\section*{Photon transfer relation for conversion gain}

\subsection*{1. Statement and conventions}

A pixel is read in repeated frames under constant illumination. Its output $y$ is an integer in digital numbers (DN); one DN is one step of the converter. $E$ and $\mathrm{Var}$ denote mean and variance over frames, that is, temporal moments. Electrons are counted as pure numbers. Symbols:
\begin{itemize}
\item $\mu_y=E[y]$ and $\sigma_y^2=\mathrm{Var}[y]$: temporal mean and variance of the output;
\item $b$: offset in DN, the converter input at zero electrons and zero noise;
\item $K$: system gain in DN per electron;
\item $s_d$: standard deviation of the readout noise, in electrons.
\end{itemize}
The relation to be derived is
\begin{equation}
\sigma_y^2 = K(\mu_y-b)+K^2s_d^2+\frac{1}{12}. \label{ptc}
\end{equation}
Variance against mean is a straight line of slope $K$. The derivation also gives a bound on the deviation from this line caused by rounding.

\subsection*{2. Premises}

\begin{enumerate}
\item[P1.] The number of photons reaching the pixel in one exposure is Poisson distributed with mean $\mu_p$. Each photon independently delivers one electron to the floating diffusion with probability $\eta$, and none otherwise.
\item[P2.] Dark electrons are Poisson distributed with mean $\mu_D$ and independent of the photons.
\item[P3.] The readout adds noise $d$, expressed in electrons. It is Gaussian with mean zero and variance $s_d^2>0$, and independent of the charge.
\item[P4.] The chain is linear. With $N$ the total number of electrons, the converter input in DN is
\begin{equation}
x=K(N+d)+b. \label{lin}
\end{equation}
\item[P5.] The converter rounds $x$ to the nearest integer $y$. Its code range is taken as unbounded, so there is no clipping.
\item[P6.] Different frames are independent and have the same exposure.
\end{enumerate}

The gain $K$ follows from the circuit. Let $e$ be the elementary charge, $C$ the capacitance of the floating diffusion, $A$ the voltage gain from there to the converter and $\Delta$ the converter step in volts. The transfer of $N$ electrons lowers the diffusion potential by $eN/C$. The readout takes the reset level minus the signal level, which makes the signal positive. Hence
\begin{equation}
K=\frac{A}{\Delta}\,g,\qquad g=\frac{e}{C}, \label{cg}
\end{equation}
where $g$ is the conversion gain in volts per electron. A measurement of $K$ yields $g$ once $A$ and $\Delta$ are known.

\subsection*{3. Shot noise of the collected charge}

Use the generating function $G(z)=E[z^N]$. For the Poisson photon number $P$,
\begin{equation}
E[u^P]=\sum_{P=0}^{\infty}\frac{e^{-\mu_p}\mu_p^P}{P!}u^P=e^{\mu_p(u-1)} .
\end{equation}
At fixed $P$, each photon contributes a factor $1-\eta+\eta z$, because it delivers one electron with probability $\eta$. The photoelectrons therefore have the generating function
\begin{equation}
E\left[(1-\eta+\eta z)^P\right]=e^{\eta\mu_p(z-1)} ,
\end{equation}
which is that of a Poisson variable with mean $\eta\mu_p$. Independent dark electrons multiply it by $e^{\mu_D(z-1)}$. In total
\begin{equation}
G(z)=e^{\mu(z-1)},\qquad \mu=\eta\mu_p+\mu_D . \label{gen}
\end{equation}
Differentiation at $z=1$ gives $E[N]=G'(1)=\mu$ and $E[N(N-1)]=G''(1)=\mu^2$. Therefore
\begin{equation}
\mathrm{Var}[N]=\mu^2+\mu-\mu^2=\mu . \label{shot}
\end{equation}
The variance of the charge equals its mean. This equality supplies the absolute scale in electrons.

\subsection*{4. Moments before rounding}

The mean of \eqref{lin} is
\begin{equation}
m=E[x]=K\mu+b .
\end{equation}
Charge and readout noise are independent, so their variances add. The factor $K$ enters squared:
\begin{equation}
\mathrm{Var}[x]=K^2\mathrm{Var}[N]+K^2\mathrm{Var}[d]=K^2\mu+K^2s_d^2 . \label{varx}
\end{equation}
Since $K\mu=m-b$, the shot term is $K^2\mu=K(m-b)$. One power of $K$ has been absorbed in the signal measured in DN; the other remains as the slope.

\subsection*{5. Rounding}

Write $y=x+q$ with the rounding error $q=y-x$. As a function of $x$ it has period 1, and $q=-x$ for $|x|<1/2$. Its sine coefficients follow by partial integration:
\begin{equation}
-2\int_{-1/2}^{1/2}u\sin(2\pi ku)\,du
=\left[\frac{u\cos(2\pi ku)}{\pi k}\right]_{-1/2}^{1/2}=\frac{(-1)^k}{\pi k},
\end{equation}
because the remaining integral of the cosine over a whole number of periods vanishes. For $q^2=u^2$ the constant term is $\int_{-1/2}^{1/2}u^2du=1/12$. The cosine coefficients are
\begin{equation}
2\int_{-1/2}^{1/2}u^2\cos(2\pi ku)\,du
=-\frac{2}{\pi k}\int_{-1/2}^{1/2}u\sin(2\pi ku)\,du=\frac{(-1)^k}{\pi^2k^2}.
\end{equation}
Thus
\begin{align}
q&=\sum_{k\ge1}\frac{(-1)^k}{\pi k}\sin(2\pi kx), \label{qs}\\
q^2&=\frac1{12}+\sum_{k\ge1}\frac{(-1)^k}{\pi^2k^2}\cos(2\pi kx). \label{qq}
\end{align}
The first series fails at the jumps of $q$, which lie at half-integers. The Gaussian part gives $x$ a density, so these points have probability zero. The partial sums of \eqref{qs} are uniformly bounded and $E|x|$ is finite. Dominated convergence then permits expectations term by term, also after multiplication by $x-m$.

The expectations require the characteristic function of $x$. Independence, \eqref{gen} and the Gaussian premise give
\begin{equation}
\chi(t)=E[e^{itx}]=\exp\left[itb+\mu(e^{itK}-1)-\tfrac12t^2K^2s_d^2\right]. \label{chi}
\end{equation}
Set $t=2\pi k$ and $\varphi_k=2\pi kK$. Separating real and imaginary parts of the exponent yields $\chi(2\pi k)=\rho_ke^{i\theta_k}$ with
\begin{align}
\rho_k&=\exp\left[-\mu(1-\cos\varphi_k)-2\pi^2k^2K^2s_d^2\right], \label{rho}\\
\theta_k&=2\pi kb+\mu\sin\varphi_k .
\end{align}
The mean rounding error and its mean square are therefore
\begin{align}
E[q]&=\sum_{k\ge1}\frac{(-1)^k}{\pi k}\rho_k\sin\theta_k, \label{eq}\\
E[q^2]&=\frac1{12}+\sum_{k\ge1}\frac{(-1)^k}{\pi^2k^2}\rho_k\cos\theta_k . \label{eqq}
\end{align}

The covariance of $x$ and $q$ needs one more average. Differentiation of \eqref{chi} gives
\begin{align}
E[(x-m)e^{itx}]&=-i\chi'(t)-m\chi(t)\nonumber\\
&=\chi(t)\left[K\mu(e^{itK}-1)+itK^2s_d^2\right].
\end{align}
Its imaginary part at $t=2\pi k$, inserted in \eqref{qs}, yields
\begin{align}
\mathrm{Cov}[x,q]=\sum_{k\ge1}\frac{(-1)^k\rho_k}{\pi k}\big[&K\mu\{\sin(\theta_k+\varphi_k)-\sin\theta_k\}\nonumber\\
&+2\pi kK^2s_d^2\cos\theta_k\big]. \label{cov}
\end{align}

\subsection*{6. The relation and its remainder}

The output moments are
\begin{align}
\mu_y&=K\mu+b+E[q],\\
\sigma_y^2&=\mathrm{Var}[x]+2\,\mathrm{Cov}[x,q]+E[q^2]-E[q]^2 .
\end{align}
The first line gives $K^2\mu=K(\mu_y-b)-K\,E[q]$. Inserting this and \eqref{varx} in the second,
\begin{equation}
\sigma_y^2=K(\mu_y-b)+K^2s_d^2+\frac1{12}+R, \label{full}
\end{equation}
\begin{equation}
R=2\,\mathrm{Cov}[x,q]+E[q^2]-\frac1{12}-E[q]^2-K\,E[q]. \label{rem}
\end{equation}
No approximation has been made up to this point. To bound $R$, use
\begin{equation}
|\sin(\theta_k+\varphi_k)-\sin\theta_k|\le2|\sin(\varphi_k/2)|=2|\sin\pi kK|
\end{equation}
and replace every other sine and cosine by its largest magnitude, 1. Then $|R|\le B$ with
\begin{align}
B={}&\sum_{k\ge1}\rho_k\left[\frac{4|\sin\pi kK|K\mu}{\pi k}+4(Ks_d)^2+\frac1{\pi^2k^2}+\frac{K}{\pi k}\right]\nonumber\\
&+\left[\sum_{k\ge1}\frac{\rho_k}{\pi k}\right]^2 . \label{bound}
\end{align}
At levels where $B$ lies below the tolerance set for $\sigma_y^2$, the relation \eqref{ptc} holds within that tolerance. The bound contains no property of the offset.

Equation \eqref{rho} shows what smooths the rounding. The readout noise contributes $\exp(-2\pi^2k^2K^2s_d^2)$, and shot noise contributes $\exp[-\mu(1-\cos\varphi_k)]$. A dark frame with $\mu=0$ lacks the second factor. If $Ks_d$ is a small fraction of one DN, the first factor at $k=1$ is close to 1, and the term $1/12$ cannot be assumed for that frame.

\subsection*{7. Consequences for the measurement}

\textbf{Slope.} For two light levels, labelled 1 and 2, subtraction of \eqref{full} gives
\begin{equation}
\frac{\sigma_{y,2}^2-\sigma_{y,1}^2}{\mu_{y,2}-\mu_{y,1}}=K+\frac{R_2-R_1}{\mu_{y,2}-\mu_{y,1}} .
\end{equation}
The offset, the readout noise and the constant $1/12$ cancel. An error $\delta$ in the adopted offset shifts every signal $\mu_y-b$ equally: it changes the fitted intercept by $K\delta$ in magnitude and leaves the slope unchanged.

\textbf{No calibrated source.} Neither $\mu_p$ nor $\eta$ appears in \eqref{ptc}. The mean signal determines the product $K\mu$. Replacing $(K,\mu)$ by $(K/c,c\mu)$ with $c>0$ leaves that product unchanged, but turns the shot term $K^2\mu$ into $K^2\mu/c$. The variance thus separates the two factors. The source must satisfy P1 and P6; its radiometric power need not be known.

\textbf{Dark electrons.} Let the rounding terms be dropped and let the mean dark output $b_D=b+K\mu_D$ replace $b$ as the reference. Then
\begin{equation}
\sigma_y^2=K(\mu_y-b_D)+K^2(s_d^2+\mu_D)+\frac1{12}.
\end{equation}
The slope is the same. The intercept now contains the shot noise of the dark electrons.

\subsection*{8. Temporal variance from two frames}

Take a region of $M$ pixels with common $K$ and $s_d$, but with individual offsets $b_i$ and mean charges $\mu_i$. Let $D_i=y_i^{(1)}-y_i^{(2)}$ be the difference of two frames. By P6 its mean is zero and its variance is $2\sigma_{y,i}^2$. Define
\begin{equation}
V=\frac1{2M}\sum_{i=1}^M D_i^2 . \label{est}
\end{equation}
Then $E[V]=\langle\sigma_{y,i}^2\rangle$, where angle brackets denote the average over pixels. Relation \eqref{ptc} is linear in $\mu_{y,i}$ and $b_i$, so averaging it gives
\begin{equation}
E[V]=K\langle\mu_{y,i}-b_i\rangle+K^2s_d^2+\frac1{12}.
\end{equation}
Fixed differences between pixels do not add to $V$. For comparison, consider the spatial variance within one frame, with pixels independent of one another and $\bar y$ their average in that frame:
\begin{equation}
E\left[\frac1M\sum_i(y_i-\bar y)^2\right]=\left(1-\frac1M\right)\langle\sigma_{y,i}^2\rangle+\left\langle(\mu_{y,i}-\langle\mu_{y,i}\rangle)^2\right\rangle .
\end{equation}
The last term is the fixed pattern. If the signals of the pixels differ in fixed proportions, it contains a part quadratic in the signal and bends the curve. The frame difference removes it.

\textbf{Scatter of the estimate.} Assume that the $D_i$ are independent with the same variance $2\sigma_y^2$, and that their fourth moment is that of a Gaussian, $3(2\sigma_y^2)^2$. Then $\mathrm{Var}[D_i^2]=8\sigma_y^4$ and
\begin{equation}
\mathrm{Var}[V]=\frac{M\cdot8\sigma_y^4}{(2M)^2}=\frac{2\sigma_y^4}{M}. \label{sv}
\end{equation}

\textbf{Line fit.} At level $j$ let $S_j$ be the region mean minus the offset, taken as free of error, and $V_j$ the value of \eqref{est}. The weights are the inverse variances from \eqref{sv}, with $V_j$ in place of $\sigma_y^2$ and then held fixed:
\begin{equation}
w_j=\frac{M}{2V_j^2}.
\end{equation}
Minimise $\sum_jw_j(V_j-a-KS_j)^2$. The derivative with respect to $a$ gives $a=\bar V-K\bar S$, where bars denote weighted means. Inserting this in the derivative with respect to $K$,
\begin{equation}
K=\frac1Q\sum_jw_j(S_j-\bar S)V_j,\qquad Q=\sum_jw_j(S_j-\bar S)^2 . \label{fit}
\end{equation}
This is a linear combination of independent readings $V_j$ with variances $1/w_j$. Hence
\begin{equation}
\mathrm{Var}[K]=\frac1{Q^2}\sum_j\frac{w_j^2(S_j-\bar S)^2}{w_j}=\frac1Q . \label{sk}
\end{equation}
The intercept is $a=K^2s_d^2+1/12$, so
\begin{equation}
s_d=\frac1K\sqrt{a-\frac1{12}}. \label{sd}
\end{equation}

\subsection*{9. Numerical illustration}

Consider a model pinned-photodiode pixel of pitch 1.0 $\mu$m with 10-bit output. The region has 1000 by 1000 pixels and an edge length of 1 mm. Each pixel has the offset $b=$ 64 DN, and dark electrons are set to zero. The following readings are constructed for this exercise; each variance comes from one pair of frames through \eqref{est}.

\begin{center}
\begin{tabular}{ccc}
Level & Mean output (DN) & $V_j$ (DN$^2$)\\
\hline
1 & 69 & 0.999\\
2 & 114 & 8.66\\
3 & 264 & 34.11\\
4 & 514 & 76.75\\
5 & 764 & 119.05
\end{tabular}
\end{center}

\textbf{Range.} At level 5 the mean lies more than ten temporal standard deviations below the top code 1023. At level 1 it lies more than ten above code 0. The unbounded range of P5 is adopted on this basis.

\textbf{Gain.} Equations \eqref{fit} and \eqref{sk} give
\[
K=\text{0.1700 DN per electron},
\]
with a relative standard deviation of 0.074 \%. The intercept is 0.149 DN$^2$, and \eqref{sd} gives a readout noise of 1.51 electrons. The brightest level corresponds to 4120 electrons. From the offset to the top code the output spans 5640 electrons.

\textbf{Rounding check.} Insert the fitted $K$ and $s_d$ in \eqref{bound}, with $\mu=S_j/K$ and terms up to $k=8$. At each of the five levels this sum is less than a thousandth of the standard deviation of $V_j$ from \eqref{sv}. The terms left out carry the factor $\exp(-2\pi^2k^2K^2s_d^2)$, which decreases with $k$; its decadic logarithm at $k=9$ is −45.6.

\textbf{Dark frame.} For $\mu=0$ and integer $b$, $\sin\theta_k=0$ and $\cos\theta_k=1$. Equations \eqref{full} and \eqref{rem} reduce to
\begin{equation}
\sigma_{y,\mathrm{dark}}^2=a+\sum_{k\ge1}(-1)^ke^{-2\pi^2k^2K^2s_d^2}\left[4(Ks_d)^2+\frac1{\pi^2k^2}\right].
\end{equation}
The value is 0.0510 DN$^2$, below the fitted intercept. A line drawn from this dark point to level 1 would have the slope 0.190 DN per electron, which exceeds the fitted $K$. The dark point is therefore left out of the fit.

The output variance with all rounding terms is compared here with the straight line $K^2\mu+a$, in which rounding contributes only the constant $1/12$; the fitted $K=$ 0.1700 DN per electron and $s_d=$ 1.51 electrons and the offset $b=$ 64 DN are held fixed. The full variance starts below the line in the dark, overshoots it at a few electrons and then merges with it. Level 1, at 29.4 electrons, lies beyond the plotted range.

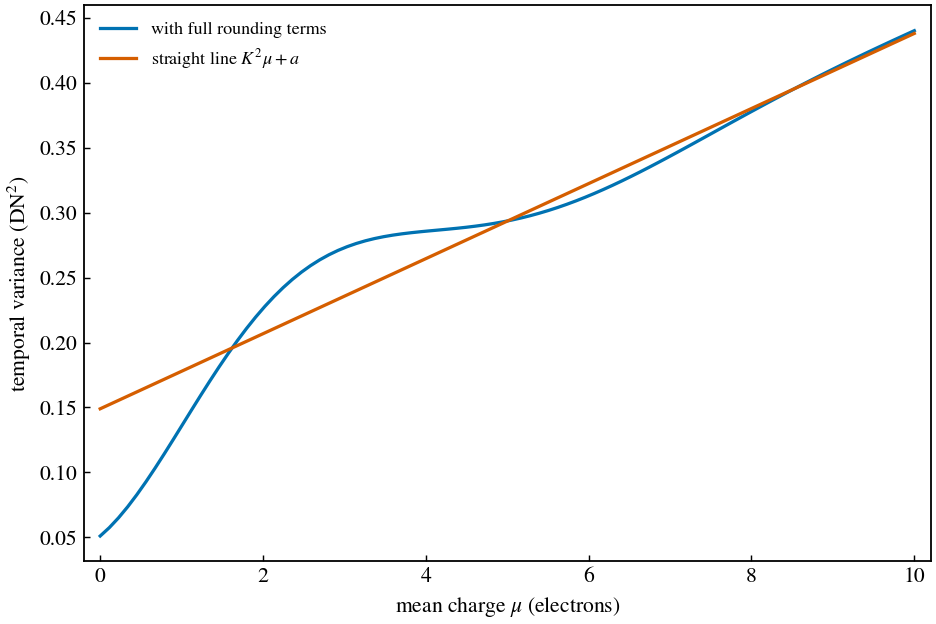

\textbf{Conversion gain.} With an assumed voltage gain $A=$ 0.85 and an assumed converter step $\Delta=$ 1.0 mV, \eqref{cg} gives
\[
g=\frac{K\Delta}{A}=\text{0.200 mV per electron}
\]
at the floating diffusion of this model pixel.